\section*{Self-bias from the sheath symmetry parameter}

A sinusoidal voltage drives one electrode of a capacitive discharge through a blocking capacitor. The other electrode is grounded. The capacitor passes no direct current, so the powered electrode can settle at a nonzero mean potential, the dc self-bias $\eta$. This guide derives $\eta$ from the drive amplitude and one ratio of sheath voltages. At each stop marked \textbf{Predict}, write down your answer before reading on.

\subsection*{1. Conventions and premises}

Ground is the zero of potential. With $\theta=\omega t$ the phase of the drive, the potential of the powered electrode is
\begin{equation}
V_e(\theta)=V_0\cos\theta+\eta ,\qquad V_0>0 .
\label{drive}
\end{equation}
Here $V_0$ is the amplitude at the electrode itself, on the discharge side of the capacitor. The cosine averages to zero over a period, so $\eta$ is the mean of $V_e$.

Let $\Phi(\theta)$ be the potential of the plasma bulk. The two sheath voltages are defined as magnitudes, measured from the bulk down to the electrode:
\begin{equation}
U_p=\Phi-V_e ,\qquad U_g=\Phi-0=\Phi .
\label{defs}
\end{equation}
The subscript $p$ denotes the powered side and $g$ the grounded side. A hat denotes the maximum over a period. The symmetry parameter is
\begin{equation}
\varepsilon=\frac{\hat U_g}{\hat U_p}.
\label{epsdef}
\end{equation}
The vacuum permittivity is written $\epsilon_0$, to keep it apart from $\varepsilon$.

The derivation uses five premises.
\begin{enumerate}
\item The discharge is in a periodic steady state, and $\eta$ is constant during the period.
\item The voltage across the bulk is neglected, so one potential $\Phi$ describes the whole bulk at each instant.
\item Each sheath contains a net positive charge, $Q_p\ge 0$ or $Q_g\ge 0$. Its voltage is a continuous, strictly increasing function of that charge: $U_p=f_p(Q_p)$ and $U_g=f_g(Q_g)$. Floating voltages are neglected, so $f_p(0)=f_g(0)=0$.
\item The bulk is neutral, and the total net charge $Q_p+Q_g=Q_t>0$ is constant during the period. Changes of $Q_t$ through particle fluxes to the walls are neglected.
\item Each sheath collapses completely at some instant of every period, so $Q_p$ and $Q_g$ each reach zero.
\end{enumerate}

\subsection*{2. The voltage balance}

\textbf{Predict:} the plasma potential $\Phi$ appears in both definitions in (\ref{defs}). Which combination of $U_p$ and $U_g$ removes it?

The difference does. Subtracting the first definition from the second gives
\begin{equation}
U_g(\theta)-U_p(\theta)=V_0\cos\theta+\eta .
\label{balance}
\end{equation}
This equation holds at every phase. It contains two unknown functions and one unknown constant, so further information is needed to find $\eta$. That information comes from instants at which one of the sheath voltages is known.

\subsection*{3. When does each sheath collapse?}

Premise 5 says that the sheaths collapse, but it does not say when. The phase follows from premises 3 and 4.

\textbf{Predict:} at which value of the drive voltage does the powered sheath vanish, the highest or the lowest?

Use $Q_p=Q_t-Q_g$ to write the left side of (\ref{balance}) as a function of one charge:
\begin{equation}
F(Q_g)=f_g(Q_g)-f_p(Q_t-Q_g)=V_0\cos\theta+\eta .
\label{F}
\end{equation}
When $Q_g$ grows, the first term grows. At the same time $Q_t-Q_g$ shrinks, so $f_p$ shrinks and the second term, with its minus sign, grows too. Hence $F$ is strictly increasing. The electrode potential and $Q_g$ therefore reach their maxima together, and they reach their minima together.

At $\theta=0$ the electrode potential is highest. Then $Q_g$ is at its maximum and $Q_p=Q_t-Q_g$ is at its minimum. By premise 5 this minimum is zero, so the powered sheath is collapsed at $\theta=0$:
\begin{equation}
Q_p(0)=0,\qquad Q_g(0)=Q_t,\qquad U_p(0)=0,\qquad U_g(0)=\hat U_g .
\label{top}
\end{equation}
The last equality holds because $f_g$ increases with charge, so the largest charge gives the largest voltage.

At $\theta=\pi$ the electrode potential is lowest, and $Q_g$ is at its minimum, which is zero. The roles are exchanged:
\begin{equation}
Q_g(\pi)=0,\qquad Q_p(\pi)=Q_t,\qquad U_g(\pi)=0,\qquad U_p(\pi)=\hat U_p .
\label{bottom}
\end{equation}
The two maximum charges are thus equal, a fact that Section 6 will use.

\subsection*{4. Two instants, two equations}

\textbf{Predict:} insert (\ref{top}) and (\ref{bottom}) into the balance (\ref{balance}). What are the two maximum sheath voltages in terms of $V_0$ and $\eta$?

At $\theta=0$ the cosine is $1$ and $U_p$ vanishes, so
\begin{equation}
\hat U_g=V_0+\eta .
\label{ugmax}
\end{equation}
At $\theta=\pi$ the cosine is $-1$ and $U_g$ vanishes, so $-\hat U_p=-V_0+\eta$, or
\begin{equation}
\hat U_p=V_0-\eta .
\label{upmax}
\end{equation}
Both maxima are positive, because each sheath holds the charge $Q_t>0$ at its maximum. It follows that $-V_0<\eta<V_0$: the magnitude of the bias is smaller than the drive amplitude.

Adding (\ref{ugmax}) and (\ref{upmax}) removes the bias:
\begin{equation}
\hat U_g+\hat U_p=2V_0 .
\label{sum}
\end{equation}
The two maxima share the peak-to-peak voltage of the drive, and $\varepsilon$ fixes the shares.

\subsection*{5. Solving for the bias}

Divide (\ref{ugmax}) by (\ref{upmax}) and use the definition (\ref{epsdef}):
\begin{equation}
\varepsilon=\frac{V_0+\eta}{V_0-\eta}.
\label{ratio}
\end{equation}

\textbf{Predict:} before doing the algebra, decide which sign $\eta$ must have when $\varepsilon<1$.

For $\varepsilon<1$ the numerator must be smaller than the denominator, which requires $\eta<0$. Now multiply (\ref{ratio}) by its positive denominator:
\begin{equation}
\varepsilon V_0-\varepsilon\eta=V_0+\eta .
\end{equation}
Collect the terms with $\eta$ on one side:
\begin{equation}
\eta\,(1+\varepsilon)=-(1-\varepsilon)V_0 .
\end{equation}
Since $\varepsilon>0$, the factor $1+\varepsilon$ is not zero, and division gives the result
\begin{equation}
\eta=-V_0\,\frac{1-\varepsilon}{1+\varepsilon}.
\label{result}
\end{equation}

Three consequences can be read from it.

First, equal maximum sheath voltages, $\varepsilon=1$, give $\eta=0$.

Second, exchanging the two sheath maxima replaces $\varepsilon$ by $1/\varepsilon$. Multiplying the numerator and denominator of the new fraction by $\varepsilon$ turns it into $(\varepsilon-1)/(\varepsilon+1)$, so the bias changes sign and keeps its magnitude.

Third, the derivative at fixed amplitude is
\begin{equation}
\frac{d\eta}{d\varepsilon}=\frac{2V_0}{(1+\varepsilon)^2}>0 .
\end{equation}
Lowering $\varepsilon$ therefore makes the bias more negative when it starts from zero or below.

Substituting (\ref{result}) into (\ref{ugmax}) and (\ref{upmax}) gives the maxima themselves:
\begin{equation}
\hat U_p=\frac{2V_0}{1+\varepsilon},\qquad
\hat U_g=\frac{2\varepsilon V_0}{1+\varepsilon}.
\label{maxima}
\end{equation}
Their ratio is $\varepsilon$ and their sum is $2V_0$, as (\ref{epsdef}) and (\ref{sum}) require.

\subsection*{6. What sets the symmetry parameter?}

Equation (\ref{result}) holds for any sheath functions $f_p$ and $f_g$ that meet premise 3. To connect $\varepsilon$ with the electrode areas, choose a specific sheath model. Each sheath is planar and free of electrons. It contains singly charged positive ions of uniform density $n$, constant in time, and has area $A$ and thickness $s$. The electric field vanishes at the boundary with the bulk.

Let $x$ run from that boundary, $x=0$, to the electrode, $x=s$. With $e$ the elementary charge, Gauss's law gives
\begin{equation}
\frac{dE}{dx}=\frac{en}{\epsilon_0},\qquad E(0)=0
\quad\Longrightarrow\quad E(x)=\frac{en\,x}{\epsilon_0}.
\end{equation}
The field points toward the electrode, so the potential falls in that direction. The sheath voltage is the integral of the field:
\begin{equation}
U=\int_0^s E\,dx=\frac{en\,s^2}{2\epsilon_0}.
\label{Us}
\end{equation}

\textbf{Predict:} the two sheaths share the same maximum charge. How does $U$ depend on charge and area?

The sheath charge is $Q=enAs$. Inserting $s=Q/(enA)$ into (\ref{Us}) gives
\begin{equation}
U=\frac{Q^2}{2e\epsilon_0 nA^2}.
\label{UQ}
\end{equation}
This function is continuous, strictly increasing for $Q\ge0$, and zero at $Q=0$, so it satisfies premise 3. By (\ref{top}) and (\ref{bottom}) both sheaths reach the same maximum charge $Q_t$. The common factors cancel in the ratio:
\begin{equation}
\varepsilon=\frac{\hat U_g}{\hat U_p}
=\frac{n_p}{n_g}\left(\frac{A_p}{A_g}\right)^2 .
\label{epsarea}
\end{equation}
At equal ion densities a smaller powered electrode gives $\varepsilon<1$ and hence a negative bias. The reason is visible in (\ref{UQ}): the same charge on a smaller area requires a larger voltage. A higher ion density at the powered side raises $\varepsilon$ and acts against the effect of the area.

\subsection*{7. Does the solution work at every phase?}

The bias was found from two instants. It remains to show that the sheath model can satisfy the voltage balance during the rest of the period. Let $q=Q_p/Q_t$ be the fraction of the charge in the powered sheath. The grounded sheath holds the fraction $1-q$. Since the voltages are quadratic in charge,
\begin{equation}
U_p=\hat U_p\,q^2,\qquad U_g=\varepsilon\hat U_p\,(1-q)^2 .
\label{fractions}
\end{equation}
Insert these into (\ref{balance}), together with (\ref{result}), and divide by $\hat U_p=2V_0/(1+\varepsilon)$:
\begin{equation}
\varepsilon(1-q)^2-q^2=\frac{(1+\varepsilon)\cos\theta-(1-\varepsilon)}{2}.
\end{equation}
Expand the square, collect the terms with $q$ on one side, and use $1-\cos\theta=2\sin^2(\theta/2)$:
\begin{equation}
(1-\varepsilon)q^2+2\varepsilon q=(1+\varepsilon)\sin^2\frac{\theta}{2}.
\label{quadratic}
\end{equation}

\textbf{Predict:} which factor and which added term turn the left side into a perfect square?

Multiply by $1-\varepsilon$ and add $\varepsilon^2$:
\begin{equation}
\left[(1-\varepsilon)q+\varepsilon\right]^2=S^2,\qquad
S=\sqrt{\varepsilon^2\cos^2\frac{\theta}{2}+\sin^2\frac{\theta}{2}} .
\end{equation}
For $0\le q\le1$ the bracket equals $q+\varepsilon(1-q)$, which is positive, so the bracket is $+S$. For $\varepsilon\ne1$ this gives $q=(S-\varepsilon)/(1-\varepsilon)$. Multiplying numerator and denominator by $S+\varepsilon$, and using $S^2-\varepsilon^2=(1-\varepsilon^2)\sin^2(\theta/2)$, gives
\begin{equation}
q(\theta)=\frac{(1+\varepsilon)\sin^2(\theta/2)}{S+\varepsilon}.
\label{q}
\end{equation}
For $\varepsilon=1$, equation (\ref{quadratic}) gives $q=\sin^2(\theta/2)$ directly, and (\ref{q}) agrees because $S=1$.

The quantity $S^2$ is a weighted mean of $\varepsilon^2$ and $1$, so $S$ lies between $\varepsilon$ and $1$. Hence $0\le q\le1$ at every phase, and neither charge becomes negative. Also $q(0)=0$ and $q(\pi)=1$, so both sheaths collapse as premise 5 demands. The premises are therefore compatible with a sinusoidal drive throughout the period.

Averaging (\ref{balance}) over the period, with angle brackets for the mean, gives a second reading of the bias:
\begin{equation}
\eta=\langle U_g\rangle-\langle U_p\rangle .
\label{means}
\end{equation}
A negative bias means that the powered sheath has the larger mean voltage.

\subsection*{8. Illustration: a small powered electrode in argon}

Take a model reactor fed with argon, whose positive ions are singly charged. The powered electrode has area $A_p=100\ \mathrm{cm}^2$, the grounded surface has area $A_g=300\ \mathrm{cm}^2$, and the drive amplitude is $V_0=200\ \mathrm{V}$. The ratio of the ion densities in the two sheaths is an assumed parameter, $n_p/n_g=2$. The numbers below belong to this model.

\textbf{Predict:} will the assumed density ratio be large enough to reverse the sign of the bias?

Equation (\ref{epsarea}) gives
\begin{equation}
\varepsilon=2\times\left(\frac{100}{300}\right)^2=0.222 .
\end{equation}
This is below 1, so the area effect prevails and the bias is negative. Equation (\ref{result}) gives
\begin{equation}
\eta=-127.3\ \mathrm{V}.
\end{equation}
From (\ref{maxima}) the maximum sheath voltages are
\begin{equation}
\hat U_p=327.3\ \mathrm{V},\qquad \hat U_g=72.7\ \mathrm{V}.
\end{equation}

Now test an instant that did not enter the derivation of the bias. At $\theta=\pi/2$ the alternating part of the drive is zero, and (\ref{q}) gives $q=0.646$. Equation (\ref{fractions}) then yields $U_p=136.4$ V and $U_g=9.1$ V. Their difference $U_g-U_p$ equals $\eta$, as (\ref{balance}) requires at this phase.

Finally, averaging (\ref{fractions}) numerically over the whole period gives $\langle U_p\rangle=148.3$ V and $\langle U_g\rangle=21.1$ V. By (\ref{means}) their difference $\langle U_g\rangle-\langle U_p\rangle$ reproduces the same self-bias of $-127.3$ V.

The powered sheath reaches a much higher maximum voltage than the grounded sheath, and the two collapse half a period apart. The figure shows $U_p$, $U_g$ and the electrode potential $V_e$ over one period, for $V_0=200$ V, $A_p=100\ \mathrm{cm}^2$, $A_g=300\ \mathrm{cm}^2$ and the assumed density ratio $n_p/n_g=2$. At every phase $V_e$ equals the difference $U_g-U_p$, and it oscillates about the marked self-bias $\eta$, which lies below zero.

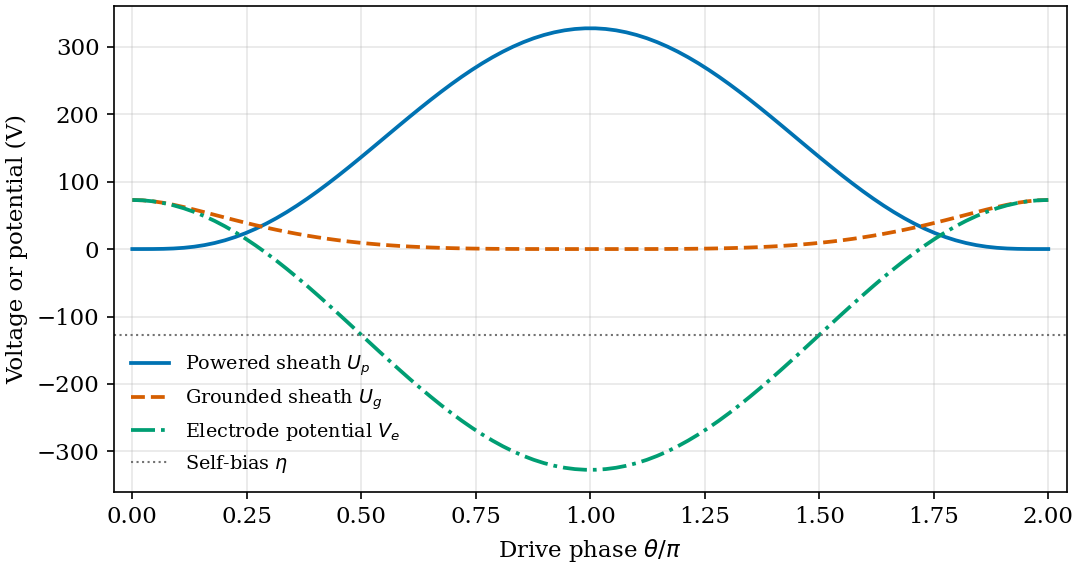

